\section*{Where a gas-filled pore in molten frit stops}

A spherical pore closes in molten glass frit with radius $r_0$ and gas pressure $p_0$. Premises: the gas is ideal, insoluble and isothermal; the melt is an unbounded, incompressible Newtonian liquid of viscosity $\eta$, without inertia, at uniform far pressure $p_a$; its surface tension $\gamma$ is constant. All pressures are absolute. The radius then obeys
\begin{equation}
\frac{4\eta}{r}\frac{dr}{dt}=p_0\left(\frac{r_0}{r}\right)^3-p_a-\frac{2\gamma}{r}.
\label{motion}
\end{equation}

\textbf{Predict.} Can the pore have two arrest radii?

Multiply the right side by $r^3$. The result, $p_0r_0^3-p_ar^3-2\gamma r^2$, falls strictly with $r$, from a positive value at $r\to0$ to negative values at large $r$. It has one zero. Below it the pore grows and above it the pore shrinks, so the arrest is stable:
\begin{equation}
p_ar^3+2\gamma r^2=p_0r_0^3 .
\label{arrest}
\end{equation}
Evaluating the same expression at $r=r_0$ shows that the pore grows from its initial size if and only if $p_0>p_a+2\gamma/r_0$.

\subsection*{Dimensional analysis}

\textbf{Predict.} How many dimensionless groups are needed?

The initial state enters (\ref{arrest}) through the product $p_0r_0^3$ alone. Four quantities remain, $r$, $p_a$, $\gamma$ and $p_0r_0^3$, built from two independent dimensions, pressure and length. Two groups suffice. For $p_a=0$, (\ref{arrest}) gives the vacuum radius
\begin{equation}
r_v=r_0\sqrt{\Pi},\qquad \Pi=\frac{p_0r_0}{2\gamma}.
\label{vacuum}
\end{equation}
With $y=r/r_v$, the full balance becomes
\begin{equation}
y^2+\varepsilon y^3=1,\qquad
\varepsilon=\frac{p_ar_v}{2\gamma}
=p_a\sqrt{\frac{p_0r_0^3}{(2\gamma)^3}} .
\label{scaled}
\end{equation}

\subsection*{Small $\varepsilon$: surface tension sets the size}

\textbf{Predict.} Does a little ambient pressure change $y$ by a term in $\varepsilon$ or in $\varepsilon^2$?

Insert $y=1+a\varepsilon+b\varepsilon^2$ into (\ref{scaled}). The first order gives $2a+1=0$, and the second gives $a^2+2b+3a=0$. Hence $a=-1/2$, $b=5/8$, and
\begin{equation}
y=1-\frac{\varepsilon}{2}+\frac{5\varepsilon^2}{8}+O(\varepsilon^3),
\qquad
r\simeq r_v-\frac{p_ap_0r_0^3}{8\gamma^2}.
\label{small}
\end{equation}
The leading radius scales as $p_0^{1/2}r_0^{3/2}\gamma^{-1/2}$.

\subsection*{Large $\varepsilon$: ambient pressure sets the size}

\textbf{Predict.} Which term of (\ref{scaled}) is now the correction?

It is $y^2$. Write $y=\varepsilon^{-1/3}(1-y^2)^{1/3}$ and put the leading value $y^2\simeq\varepsilon^{-2/3}$ inside the bracket:
\begin{equation}
y\simeq\varepsilon^{-1/3}-\frac{1}{3\varepsilon},
\qquad
r\simeq r_0\left(\frac{p_0}{p_a}\right)^{1/3}-\frac{2\gamma}{3p_a}.
\label{large}
\end{equation}
The leading radius scales as $p_0^{1/3}r_0\,p_a^{-1/3}$; surface tension enters through the correction.

\subsection*{Crossovers}

The leading laws $y=1$ and $y=\varepsilon^{-1/3}$ meet at $\varepsilon=1$. Both terms on the left of (\ref{scaled}) are positive, so each law is an upper bound; at the meeting point the root is $y=$ 0.755.

The meeting of the two leading laws is drawn here together with the root $y$ of (\ref{scaled}) as a function of $\varepsilon$, the only parameter left in the scaled balance. The root stays below both laws, bends gradually from one to the other around $\varepsilon=1$, and approaches $y=1$ on the left and $y=\varepsilon^{-1/3}$ on the right.

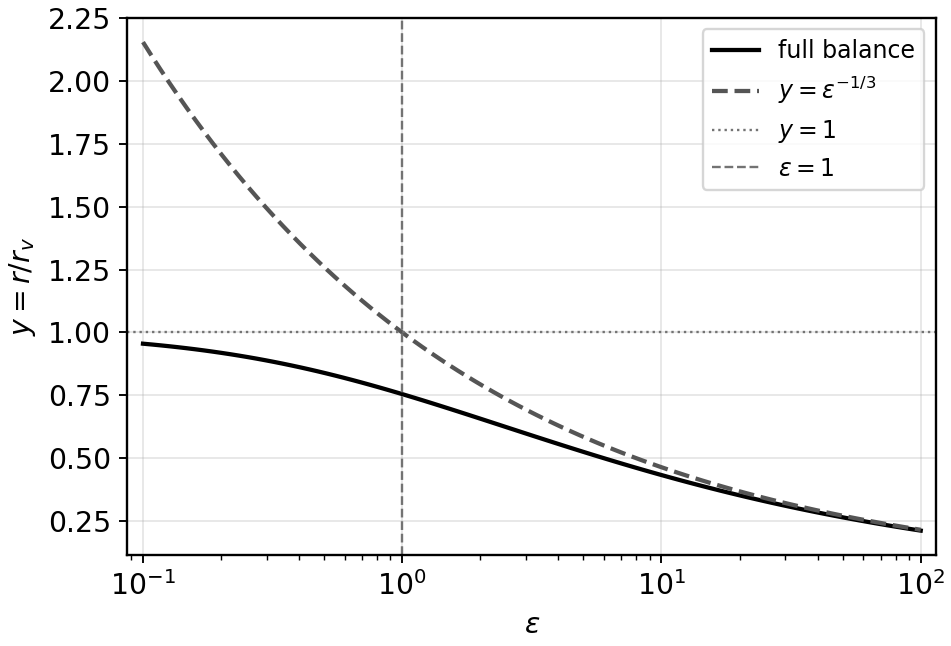

Solving $\varepsilon=1$ for one parameter at a time gives the table. Its values use the setting below, with $p_a=$ 100 kPa where $p_a$ is held fixed.

\begin{center}
\begin{tabular}{llll}
Parameter & Crossover & Value & Small-$\varepsilon$ side\\
\hline
$p_a$ & $2\gamma/r_v$ & 253 kPa & below\\
$p_0$ & $(2\gamma)^3/(p_a^2r_0^3)$ & 6.40 kPa & below\\
$r_0$ & $2\gamma/(p_a^2p_0)^{1/3}$ & 18.6 $\mu$m & below\\
$\gamma$ & $r_0(p_a^2p_0)^{1/3}/2$ & 0.108 N/m & above
\end{tabular}
\end{center}

In vacuum $\varepsilon=0$, and these crossovers disappear for $p_0$, $r_0$ and $\gamma$. What remains is the boundary between growth and shrinkage, $\Pi=1$.

\subsection*{Numbers for the setting}

Take $r_0=$ 10 $\mu$m as the pore radius, closure at $p_0=$ 10 mbar, or 1 kPa, and an assumed surface tension $\gamma=$ 0.2 N/m. The results belong to this model melt.

\textbf{Predict.} In vacuum, does the pore grow?

Growth needs $p_0>2\gamma/r_0=$ 40 kPa. Here $\Pi=$ 0.0250, so the pore shrinks, to
\begin{equation}
r_v=r_0\sqrt{\Pi},
\end{equation}
which is 1.58 $\mu$m. At this closure pressure, growth in vacuum would need an initial radius above $2\gamma/p_0=$ 400 $\mu$m. Since $r_v\propto\gamma^{-1/2}$, a fourfold surface tension would halve the arrest radius.

\textbf{Predict.} How good must the vacuum be to keep the radius within one hundredth of $r_v$?

To first order, (\ref{small}) requires $\varepsilon/2=1/100$, so $p_a=(2\gamma/r_v)/50=$ 5.06 kPa.

\textbf{Last check.} Vent the chamber to 100 kPa while the frit is still molten. Then $\varepsilon=$ 0.395. The first-order estimate is $y=$ 0.802, the second-order estimate is 0.900, and the root of (\ref{scaled}) is 0.863, between the two. The pore stops at 1.37 $\mu$m.